\section*{Which link breaks when a ceria particle pulls on a glass surface?}

\textbf{Question.} In the chemical tooth model of oxide polishing, a ceria particle attaches to a silicate unit of the film through a Ce--O--Si link and then pulls on it. The unit is still held to the film by a Si--O--Si link. If this retaining link breaks, the unit leaves with the particle; if the Ce--O--Si link breaks, nothing is removed. How do I get the probability of extraction from the rupture kinetics of the two links? Both carry the same force, so why should the force affect which of them breaks? What changes if the force rises during the pull? And how should I treat a phosphosilicate glass, if I model it as a glass in which some of the retaining links are weakened?

\bigskip
\noindent\textbf{Answer.} The two links compete as thermally activated processes, and the probability of extraction is the retaining link's share of the total rupture rate. The force enters that share because it lowers the two barriers by different amounts. I derive this for a constant force, then for a rising force, and then for a glass with two kinds of retaining link.

\subsection*{Premises and conventions}

The subscript Ce labels the Ce--O--Si link (the tooth), and Si labels the retaining link. The temperature $T$ is fixed, and $\beta=1/(k_{\mathrm B}T)$, with $k_{\mathrm B}$ the Boltzmann constant. Tension is counted as positive.

\begin{enumerate}
\item \emph{Geometry.} A junction is the series chain particle, tooth, silicate unit, retaining link, film. The unit has one retaining link, and no other bond carries load. Rupture of the retaining link is called extraction, and rupture of the tooth is called release.
\item \emph{Load and energy.} A force $F\ge0$ is imposed on the ends of the chain. Each link $i$ has one coordinate $q_i$, its extension along the pulling axis, and a smooth free energy $G_i(q_i)$ with one well and one barrier at larger extension. The two free energies add. The chemical action of the slurry is contained in the $G_i$ and does not change with time.
\item \emph{Activated rupture.} The links break independently and without memory, at the Arrhenius rates $\lambda_i=\nu_i\exp(-\beta B_i)$. Here $B_i$ is the barrier height at the present force, and the attempt frequency $\nu_i$ is independent of force. The barriers are taken to be high compared with $k_{\mathrm B}T$, and each well to equilibrate quickly compared with both rupture and any change of load.
\item \emph{Bell kinetics.} Each barrier is taken to be linear in $F$, with the slope that it has at zero force.
\item \emph{The first rupture is final.} It unloads the chain, and the broken link does not form again. The pull lasts until one link has broken.
\end{enumerate}

\subsection*{Step 1. The rate of each link under load}

The force does work on the total extension $q_{\mathrm{Ce}}+q_{\mathrm{Si}}$. By premise 2, the potential of the loaded chain is therefore
\begin{equation}
U=\bigl[G_{\mathrm{Ce}}(q_{\mathrm{Ce}})-Fq_{\mathrm{Ce}}\bigr]
+\bigl[G_{\mathrm{Si}}(q_{\mathrm{Si}})-Fq_{\mathrm{Si}}\bigr].
\end{equation}
This is a sum of two one-link potentials, each tilted by the full force $F$, so the links can be treated one at a time. The bottom of the well, $q_i^-(F)$, and the top of the barrier, $q_i^+(F)$, are the two solutions of $G_i'(q)=F$. The barrier height is the difference of the tilted potential between them:
\begin{equation}
B_i(F)=G_i(q_i^+)-G_i(q_i^-)-F\,(q_i^+-q_i^-).
\end{equation}
Both points move with $F$, and the chain rule gives
\begin{equation}
\frac{dB_i}{dF}=\bigl[G_i'(q_i^+)-F\bigr]\frac{dq_i^+}{dF}
-\bigl[G_i'(q_i^-)-F\bigr]\frac{dq_i^-}{dF}-(q_i^+-q_i^-).
\end{equation}
The square brackets vanish because both points are stationary. The slope of the barrier is thus minus the distance from the well to the top. Its magnitude at zero force defines the activation length, $x_i=q_i^+(0)-q_i^-(0)>0$. Premise 4 then gives $B_i(F)=B_i(0)-Fx_i$, and premise 3 turns this into
\begin{equation}\label{eq:bell}
\lambda_i(F)=k_i\,e^{\beta Fx_i},\qquad k_i=\nu_i\,e^{-\beta B_i(0)},
\end{equation}
where $k_i$ is the rupture rate at zero force.

\subsection*{Step 2. The competition between the links}

Let $S(t)$ be the probability that the junction is intact at time $t$. Let $E(t)$ and $R(t)$ be the probabilities that it has already ended by extraction and by release. At the start, $S=1$ and $E=R=0$.

In a short interval $dt$, an intact junction loses its retaining link with probability $\lambda_{\mathrm{Si}}\,dt$ and its tooth with probability $\lambda_{\mathrm{Ce}}\,dt$. By independence, the probability that both break is of order $dt^2$ and drops out as $dt\to0$. By premise 5, nothing returns to the intact state. With the total rate $\Lambda=\lambda_{\mathrm{Ce}}+\lambda_{\mathrm{Si}}$,
\begin{equation}\label{eq:master}
\frac{dS}{dt}=-\Lambda S,\qquad
\frac{dE}{dt}=\lambda_{\mathrm{Si}}S,\qquad
\frac{dR}{dt}=\lambda_{\mathrm{Ce}}S.
\end{equation}
The three right-hand sides add to zero, so $S+E+R=1$ at all times. For any force history $F(t)$, the first equation integrates to
\begin{equation}\label{eq:surv}
S(t)=\exp\Bigl[-\int_0^t\Lambda\bigl(F(t')\bigr)\,dt'\Bigr].
\end{equation}
Since $F\ge0$ and $x_i>0$, the total rate is at least $k_{\mathrm{Ce}}+k_{\mathrm{Si}}$. Hence $S\to0$ at long times, and the junction ends in one of the two outcomes with probability 1. The extraction probability is $P=E(\infty)$. Inserting $S=-\Lambda^{-1}\,dS/dt$ in the second of equations \eqref{eq:master} gives
\begin{equation}\label{eq:general}
P=\int_0^\infty p\bigl(F(t)\bigr)\Bigl(-\frac{dS}{dt}\Bigr)dt,\qquad
p(F)\equiv\frac{\lambda_{\mathrm{Si}}(F)}{\lambda_{\mathrm{Ce}}(F)+\lambda_{\mathrm{Si}}(F)}.
\end{equation}
Here $-dS/dt$ is the normalized probability density of the rupture time. The branching fraction $p(F)$ is the probability that a rupture occurring at force $F$ is an extraction.

\subsection*{Step 3. Constant force}

If $F$ is constant, so are the rates. Then $S=e^{-\Lambda t}$, and integration of \eqref{eq:master} gives
\begin{equation}\label{eq:time}
E(t)=p\,\bigl(1-e^{-\Lambda t}\bigr),\qquad
R(t)=(1-p)\bigl(1-e^{-\Lambda t}\bigr).
\end{equation}
The two outcomes have the same time dependence, and the mean lifetime of the junction is $\tau=\int_0^\infty S\,dt=1/\Lambda$. At long times $E$ tends to $p$, so $P=p(F)$. Insert the rates \eqref{eq:bell} in the definition of $p$ and divide numerator and denominator by $k_{\mathrm{Si}}e^{\beta Fx_{\mathrm{Si}}}$. The extraction probability at constant force, under premises 1 to 5, is
\begin{equation}\label{eq:main}
\boxed{\,p(F)=\left[1+\frac{k_{\mathrm{Ce}}}{k_{\mathrm{Si}}}
\exp\!\left(\frac{F\,(x_{\mathrm{Ce}}-x_{\mathrm{Si}})}{k_{\mathrm B}T}\right)\right]^{-1}}
\end{equation}
Multiplying both zero-force rates by a common factor changes $\tau$ and leaves $p$ unchanged. If the activation lengths are equal, the force cancels and $p=k_{\mathrm{Si}}/(k_{\mathrm{Ce}}+k_{\mathrm{Si}})$. In that case $p$ can be taken out of the integral \eqref{eq:general}, and the same value holds for any force history.

\subsection*{Step 4. How the force selects the link}

Define $\Delta x=x_{\mathrm{Si}}-x_{\mathrm{Ce}}$. By \eqref{eq:main}, the logarithm of the odds of extraction is linear in the force:
\begin{equation}\label{eq:odds}
\ln\frac{p}{1-p}=\ln\frac{k_{\mathrm{Si}}}{k_{\mathrm{Ce}}}+\beta F\,\Delta x.
\end{equation}
The derivative of the left side with respect to $p$ is $1/[p(1-p)]$, so
\begin{equation}\label{eq:slope}
\frac{dp}{dF}=\beta\,\Delta x\;p\,(1-p).
\end{equation}
A larger force therefore favours the rupture of the link with the longer activation length. The force on the two links is the same, but the work $Fx_i$ that it does on the way to the barrier top differs. Pulling harder raises the extraction probability if $\Delta x>0$ and lowers it if $\Delta x<0$, while it shortens the lifetime in both cases.

For $\Delta x\ne0$, the right side of \eqref{eq:odds} vanishes, and $p=1/2$, at the crossover force
\begin{equation}\label{eq:cross}
F^*=\frac{k_{\mathrm B}T}{\Delta x}\,\ln\frac{k_{\mathrm{Ce}}}{k_{\mathrm{Si}}}.
\end{equation}
This force is tensile when $\Delta x$ and the logarithm have the same sign, that is, when the link that is slower to break at zero force has the longer activation length. Between $p=1/10$ and $p=9/10$ the left side of \eqref{eq:odds} runs from $-\ln9$ to $\ln9$. The changeover thus occupies a force interval of width
\begin{equation}\label{eq:width}
W=\frac{2\,k_{\mathrm B}T\,\ln9}{|\Delta x|}.
\end{equation}

\subsection*{Step 5. A rising force}

Let the imposed force be $F=rt$, with a constant loading rate $r>0$. Changing the variable in \eqref{eq:surv} by $dt=dF/r$ and integrating the two exponentials gives
\begin{equation}\label{eq:rampS}
S(F)=e^{-H(F)/r},\qquad
H(F)=\sum_{i=\mathrm{Ce},\mathrm{Si}}\frac{k_i}{\beta x_i}\bigl(e^{\beta Fx_i}-1\bigr).
\end{equation}
The rupture force is now a random variable with density $-dS/dF$. Integration by parts gives its mean as $\langle F\rangle=\int_0^\infty S\,dF$. Equation \eqref{eq:general} becomes the average of \eqref{eq:main} over this density:
\begin{equation}\label{eq:ramp}
P_r=\int_0^\infty p(F)\Bigl(-\frac{dS}{dF}\Bigr)dF
=p(0)+\int_0^\infty S\,\frac{dp}{dF}\,dF.
\end{equation}
The second form follows by parts, with $S(0)=1$ and $S(\infty)=0$. In it, $r$ enters through $S$, and $\partial S/\partial r=HS/r^2$ is positive at every $F>0$. By \eqref{eq:slope}, $dp/dF$ has the sign of $\Delta x$ throughout. Hence $dP_r/dr$ has the sign of $\Delta x$: faster loading lets the junction survive to higher forces, where the link with the longer activation length is favoured.

For $x_{\mathrm{Si}}=2x_{\mathrm{Ce}}$ the integral has a closed form. Put
\begin{equation}
u=e^{\beta Fx_{\mathrm{Ce}}},\qquad
a=\frac{k_{\mathrm{Ce}}}{\beta r x_{\mathrm{Ce}}},\qquad
b=\frac{k_{\mathrm{Si}}}{\beta r x_{\mathrm{Si}}}.
\end{equation}
Then $H/r=a(u-1)+b(u^2-1)$ and $\lambda_{\mathrm{Ce}}\,dF/r=a\,du$. The third of equations \eqref{eq:master} gives the probability of release,
\begin{equation}
1-P_r=a\int_1^\infty e^{-a(u-1)-b(u^2-1)}\,du.
\end{equation}
To complete the square, set $y=\sqrt b\,[u+a/(2b)]$ and call its value at $u=1$ by the name $z$. The exponent becomes $z^2-y^2$, and $du=dy/\sqrt b$. With $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-y^2}dy$, the result is
\begin{equation}\label{eq:closed}
P_r=1-\frac a2\sqrt{\frac\pi b}\;e^{z^2}\operatorname{erfc}z,\qquad
z=\frac{a+2b}{2\sqrt b}.
\end{equation}

\subsection*{Step 6. Weakened retaining links}

The model of the phosphosilicate glass needs two more premises.

\begin{enumerate}
\setcounter{enumi}{5}
\item \emph{Two kinds of unit.} A fraction $\phi$ of the units in the film, with $0<\phi<1$, has a retaining link whose barrier is lowered by $\delta>0$. The attempt frequency, the activation length and the tooth are the same for weakened and ordinary units.
\item \emph{Renewal of the surface.} The surface has a fixed number of sites, each exposing one unit, and teeth attach to them without regard to kind. A release leaves the site as it was. An extraction exposes a new unit, which is weakened with probability $\phi$.
\end{enumerate}

By \eqref{eq:bell}, the weakening multiplies $k_{\mathrm{Si}}$ by $g=e^{\beta\delta}>1$. By \eqref{eq:odds}, it multiplies the odds of extraction by the same factor. At constant force a weakened unit is therefore extracted with probability
\begin{equation}\label{eq:weak}
p_{\mathrm w}=\left[1+\frac{k_{\mathrm{Ce}}}{g\,k_{\mathrm{Si}}}\,e^{-\beta F\Delta x}\right]^{-1}
=\frac{g\,p}{1+(g-1)\,p}>p.
\end{equation}
For $\Delta x\ne0$ this is the curve \eqref{eq:main} shifted along the force axis, $p_{\mathrm w}(F)=p(F+\delta/\Delta x)$. Its width is still $W$, and its crossover lies at $F^*_{\mathrm w}=F^*-\delta/\Delta x$.

Let $s$ be the fraction of surface sites that expose a weakened unit. By the law of total probability, a junction on a randomly chosen site ends in extraction with probability $(1-s)p+sp_{\mathrm w}$. A fresh surface has the composition of the film, $s=\phi$, and so
\begin{equation}\label{eq:fresh}
p_{\mathrm{fresh}}=(1-\phi)\,p+\phi\,p_{\mathrm w}.
\end{equation}

Polishing changes $s$. An ordinary site becomes a weakened one if its unit is extracted and the next unit is weakened, which has probability $p\phi$ per junction. The reverse change has probability $p_{\mathrm w}(1-\phi)$. With $n$ the mean number of junctions completed per site, premise 7 gives
\begin{equation}\label{eq:balance}
\frac{ds}{dn}=\phi\,p\,(1-s)-(1-\phi)\,p_{\mathrm w}\,s.
\end{equation}
The right side is linear in $s$ with a negative slope, so $s$ relaxes exponentially to the value at which that side vanishes:
\begin{equation}\label{eq:sinf}
s_\infty=\frac{\phi\,p}{\phi\,p+(1-\phi)\,p_{\mathrm w}}.
\end{equation}
Because $p_{\mathrm w}>p$, the denominator exceeds $p$, and $s_\infty<\phi$. The surface is depleted of weakened units. Its steady extraction probability, $p_{\mathrm{st}}=(1-s_\infty)p+s_\infty p_{\mathrm w}$, reduces to $p\,p_{\mathrm w}/[\phi p+(1-\phi)p_{\mathrm w}]$, or
\begin{equation}\label{eq:steady}
\frac1{p_{\mathrm{st}}}=\frac{1-\phi}{p}+\frac{\phi}{p_{\mathrm w}}.
\end{equation}
Inserting \eqref{eq:main} and \eqref{eq:weak} gives
\begin{equation}\label{eq:keff}
p_{\mathrm{st}}=\left[1+\frac{k_{\mathrm{Ce}}}{k_{\mathrm{eff}}}\,e^{-\beta F\Delta x}\right]^{-1},\qquad
\frac1{k_{\mathrm{eff}}}=\frac{1-\phi}{k_{\mathrm{Si}}}+\frac{\phi}{g\,k_{\mathrm{Si}}}.
\end{equation}
In the steady state the two-component glass thus obeys the boxed formula, with $k_{\mathrm{Si}}$ replaced by the weighted harmonic mean of the two retaining-link rates.

The gains over a glass without weakened links follow on inserting the second form of \eqref{eq:weak} in \eqref{eq:fresh} and \eqref{eq:steady}:
\begin{align}
\frac{p_{\mathrm{fresh}}}{p}&=1+\phi\,\frac{(g-1)(1-p)}{1+(g-1)p},\label{eq:gainf}\\
\frac{p_{\mathrm{st}}}{p}&=\frac{1}{1-\phi\,(1-1/g)(1-p)}.\label{eq:gains}
\end{align}
Both gains decrease as $p$ increases, and both tend to 1 as $p\to1$. The first is bounded by $1+\phi(g-1)$, which grows with $g$. The second stays below $1/(1-\phi)$ however large $g$ is, because each ordinary unit still has to be removed and takes $1/p$ junctions on average.

The balance \eqref{eq:balance} is written in terms of probabilities per junction. Equations \eqref{eq:fresh} to \eqref{eq:steady} therefore also hold for a rising force, with $p$ and $p_{\mathrm w}$ replaced by the corresponding values of $P_r$. For the weakened unit, $b$ is replaced by $gb$ in \eqref{eq:closed}.

\subsection*{Numerical illustration: ceria on a model phosphosilicate glass}

Take a temperature of 300 K. All the following link parameters are assumed, so the results belong to the model and are not properties of a real glass or slurry.

\begin{itemize}
\item The tooth has a zero-force rate of 10 s$^{-1}$ and an activation length of 0.05 nm.
\item The ordinary retaining link has a zero-force rate of 0.01 s$^{-1}$ and an activation length of 0.1 nm.
\item A fraction 0.2 of the retaining links has its barrier lowered by 0.1 eV.
\item The attempt frequency of every link is 10 ps$^{-1}$.
\end{itemize}

The thermal energy is 4.14 pN\,nm, and the weakening factor $g$ is 47.9. The ordinary retaining link is slower to break than the tooth at zero force and has the longer activation length, so its crossover force is tensile. Equation \eqref{eq:cross} puts it at 572 pN, and \eqref{eq:width} gives a width of 364 pN. For a weakened unit the crossover moves down to 252 pN. For the steadily polished surface, \eqref{eq:keff} puts it at 554 pN.

The table gives the results at four constant forces; $\tau$ is the lifetime of a junction on an ordinary unit.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (pN) & $\tau$ (ms) & $p$ & $p_{\mathrm w}$ & $p_{\mathrm{fresh}}$ & $p_{\mathrm{st}}$\\
\hline
100 & 29.8 & 0.00333 & 0.138 & 0.0303 & 0.00414\\
300 & 2.58 & 0.0360 & 0.642 & 0.157 & 0.0444\\
500 & 0.169 & 0.295 & 0.952 & 0.426 & 0.342\\
700 & 0.00377 & 0.824 & 0.996 & 0.858 & 0.853\\
\hline
\end{tabular}
\end{center}

The lowest barrier among these cases is that of the weakened link at 700 pN. It equals $k_{\mathrm B}T\ln(\nu/\lambda)$, with $\nu$ and $\lambda$ the attempt frequency and rate of that link, which is 13.8 $k_{\mathrm B}T$, in keeping with the high barriers of premise 3.

Compared with an ordinary unit, a weakened one has an extraction curve of the same shape, shifted to lower force by $\delta/\Delta x$, which is 320 pN. The figure shows both curves against the constant force $F$, together with those of the fresh and the steadily polished surface, for the link parameters above at 300 K and a weakened fraction $\phi$ of 0.2. The fresh surface gains visibly from its weakened units well below $F^*$, whereas the steady surface, depleted of them, stays close to the curve of the ordinary unit.

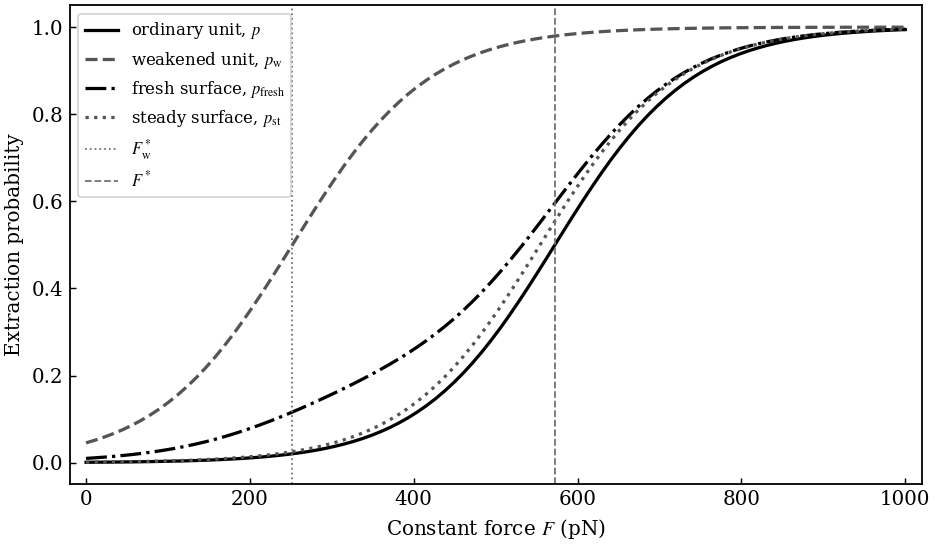

Now let the force rise at an assumed 1000 nN/s. The chosen lengths satisfy $x_{\mathrm{Si}}=2x_{\mathrm{Ce}}$, so \eqref{eq:closed} applies. It gives an extraction probability of 0.374 for an ordinary unit and 0.852 for a weakened one. The mean rupture force of a junction on an ordinary unit is 516 pN. Inserting that force in \eqref{eq:main} would give 0.335, which is lower than the average \eqref{eq:ramp}. For the whole surface, the probability under this ramp is 0.470 when fresh and 0.421 in the steady state.

Finally, at a constant 300 pN the weakened links raise the extraction probability of the fresh surface by a factor of 4.36. Continued polishing reduces their share of the surface from 0.2 to 0.0139, and the factor falls to 1.23, below its bound $1/(1-\phi)$ of 1.25.